# Inferring d-band hopping from local band widths in an fcc rhodium film

## Problem

A model fcc rhodium wiring film has atoms with different numbers $z$ of nearest neighbours. The twelve neighbours of a bulk atom lie along $(\pm1,\pm1,0)$ and its permutations. A surface removes those with a positive component along its outward normal: three for (111) and five for (110). Top-layer atoms therefore keep $z=9$ and $z=7$.

A calculation yields the d density of states of one atom, summed over its five d orbitals and over occupied and empty states. Each curve has been convolved with the same normalized Gaussian, whose standard deviation $b$ was not recorded. The table lists the standard deviation $s_z$ of each curve about its mean. The values were made for this exercise and rounded.

| Atom | $z$ | $s_z$ (eV) |
|---|---|---|
| bulk | 12 | 1.97 |
| (111) top layer | 9 | 1.72 |
| (110) top layer | 7 | 1.54 |

Each $s_z$ carries an independent standard uncertainty $u=$ 0.01 eV, rounding included.

Infer the root-mean-square hopping $|h|$, the broadening $b$, the bulk band width $W_{12}$ and the three two-centre integrals from the bulk and (110) rows. Then test the result on the (111) row.

**Premises.** The model has orthonormal d orbitals, nearest-neighbour two-centre hopping and equal bond lengths throughout. The five orbitals of an atom share one on-site energy $\varepsilon_i$, which may differ between atoms. The ratio $dd\sigma:dd\pi:dd\delta$ is assumed to be −6 : 4 : −1, with $dd\sigma<0$.

## From hopping to width

For a bond along the quantization axis, the hopping matrix is $D=\mathrm{diag}(dd\sigma,dd\pi,dd\pi,dd\delta,dd\delta)$. For any other direction it is $B=RDR^{T}$, with $R$ an orthogonal rotation of the five real orbitals. Hence

$$\mathrm{Tr}\,BB^{T}=\mathrm{Tr}\,D^2=dd\sigma^2+2\,dd\pi^2+2\,dd\delta^2\equiv 5h^2 ,$$

which is independent of the bond direction.

The local density of states has its mean at $\varepsilon_i$, because an orbital's diagonal element of $H$ is $\varepsilon_i$. Its second moment about that mean, averaged over the five orbitals, is

$$\mu_2=\frac15\sum_{\alpha}\langle i\alpha|(H-\varepsilon_i)^2|i\alpha\rangle=\frac15\sum_{j}\mathrm{Tr}\,B_{ij}B_{ij}^{T}=z\,h^2 .$$

Each term is a hop to a neighbour and back, so bond angles drop out.

A rectangular band of width $W$ has variance $W^2/12$. Defining $W_z$ as the width of the rectangle with the same variance gives the square-root law

$$W_z=\sqrt{12z}\,|h| .$$

Convolution adds variances, so the data obey

$$s_z^2=z\,h^2+b^2 .$$

## Inversion

Subtracting the (110) equation from the bulk equation removes $b$:

$$h^2=\frac{s_{12}^2-s_7^2}{5},\qquad b^2=\frac{12\,s_7^2-7\,s_{12}^2}{5}.$$

The bulk width is $W_{12}=12|h|$. The assumed ratio gives $5h^2=(36+32+2)\,dd\delta^2$, so $h^2=14\,dd\delta^2$ and $dd\delta=-|h|/\sqrt{14}$.

## How data errors carry through

To first order, differentiating the two inversion formulas gives

$$\mathrm{d}|h|=\frac{s_{12}\,\mathrm{d}s_{12}-s_7\,\mathrm{d}s_7}{5|h|},\qquad \mathrm{d}b=\frac{12\,s_7\,\mathrm{d}s_7-7\,s_{12}\,\mathrm{d}s_{12}}{5b}.$$

Independent errors add in quadrature:

$$u_h=\frac{u\sqrt{s_{12}^2+s_7^2}}{5|h|},\qquad u_b=\frac{u\sqrt{49\,s_{12}^2+144\,s_7^2}}{5b}.$$

The width and the integrals are proportional to $|h|$ and inherit its relative error, with the ratio held fixed.

| Quantity | Value (eV) | Standard uncertainty (eV) |
|---|---|---|
| $\lvert h\rvert$ | 0.549 | 0.0091 |
| $b$ | 0.509 | 0.091 |
| $W_{12}$ | 6.59 | 0.11 |
| $dd\sigma$ | −0.881 | 0.015 |
| $dd\pi$ | 0.587 | 0.0097 |
| $dd\delta$ | −0.147 | 0.0024 |

The relative uncertainty is 1.7% for $|h|$ and 18% for $b$. The hopping and the width do not depend on the assumed ratio; the separate integrals do.

Setting $b=0$ would give a bulk width of $\sqrt{12}\,s_{12}=$ 6.82 eV. The excess over $W_{12}$ is 0.231 eV, which is larger than the standard uncertainty of $W_{12}$.

The choice of atoms also matters. Using bulk and (111) instead replaces the coordination difference 5 by 3 and $s_7$ by $s_9$. At the inferred $|h|$, the uncertainty of $|h|$ then rises to 0.016 eV.

## Test on the unused row

Eliminating $h^2$ and $b^2$ predicts

$$s_9^2=9h^2+b^2=\frac{2\,s_{12}^2+3\,s_7^2}{5},\qquad u_9=\frac{u\sqrt{4\,s_{12}^2+9\,s_7^2}}{5s_9}.$$

This form includes the correlation between the errors of $|h|$ and $b$. The prediction is 1.725 eV with uncertainty 0.007 eV, against the listed 1.72 eV. The difference is smaller than the combined uncertainty $\sqrt{u^2+u_9^2}=$ 0.012 eV, so the third row is consistent with the inferred parameters.

Does the unused (111) row fall on the straight line fixed by the other two? The figure shows the variance against $z$, with $|h|=$ 0.549 eV and $b=$ 0.509 eV held fixed, and the squares $s_z^2$ of the listed values as points. The (111) point lies close to the line through the bulk and (110) points, which runs parallel to the line without broadening and above it by $b^2=$ 0.259 eV².

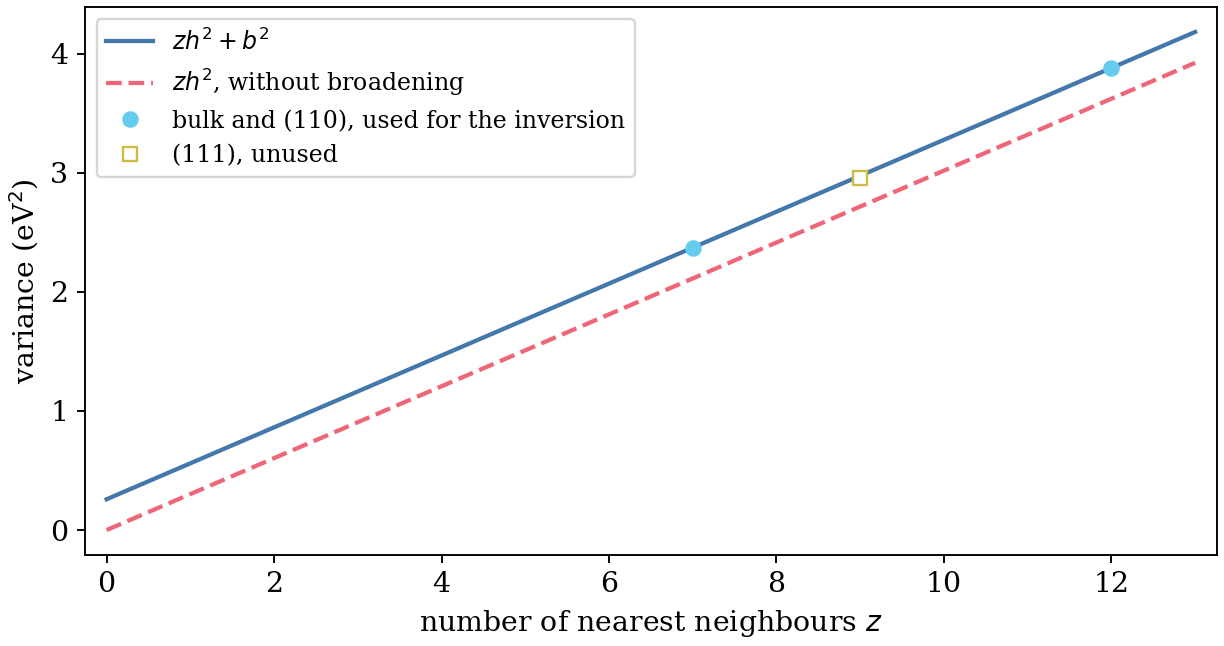

